# Nucleation barrier and nucleation site in nanowire growth

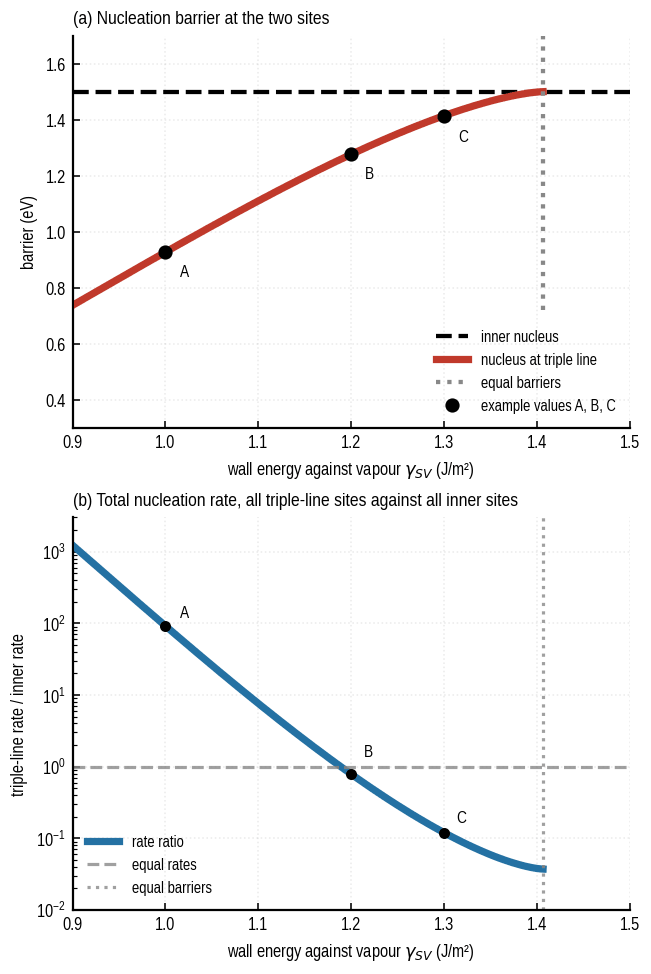

A nanowire growing beneath a liquid droplet adds one crystal layer at a time, and each layer starts from a small nucleus. The nucleus may form inside the liquid-covered top or at the triple line, the edge where solid, liquid and vapour meet. It is often expected that the site with the lower barrier starts most of the layers. The example, a model calculation with rough values for gold-catalysed GaAs at 850 K, shows that this need not be so.

At the triple line, part of the nucleus wall faces the vapour, at an energy cost $\gamma_{SV}$ per area, but the raised edge also saves some liquid surface. In panel (a) the red curve therefore stays below the dashed line until the two meet at the dotted line. Point B lies clearly inside this range. In panel (b), however, B lies below the line of equal rates: the inner sites, despite their higher barrier, produce more nuclei.

The reason is the number of sites, which can be read from the right-hand end of the blue curve. The barriers are equal there, so only the site numbers remain in the ratio. The curve ends just below $4\times10^{-2}$, which corresponds to about 27 inner sites for each site at the edge. This assumes that every site has the same rate prefactor.

To make up for that number, the triple-line barrier must be lower by at least

$$
\Delta G = k_BT\ln 27 \approx 0.073\ \text{eV}\times 3.3 \approx 0.24\ \text{eV}.
$$

The vertical gap between B and the dashed line in panel (a) falls just short of this; the gap at A exceeds it more than twice over. The edge dominates only to the left of the blue curve's crossing with the line of equal rates. Between that crossing and the dotted line, the triple line has the lower barrier but supplies the minority of nuclei. At C, about eight nuclei form inside for each one at the edge.

The required gap also depends on the size of the wire. Inner sites increase with the top's area, edge sites with its circumference. Doubling the radius therefore halves the rate ratio and raises the required gap by $k_BT\ln 2\approx0.05$ eV, even if neither barrier changes.

The positions of these boundaries are estimates. The model gives the nucleus a smooth outline, although it contains only a few GaAs pairs, and neglects the bending of the liquid surface at the ends of the step. Close to the dotted line, the calculated contact with the edge becomes shorter than a layer height, and the curves are no longer reliable for a real step.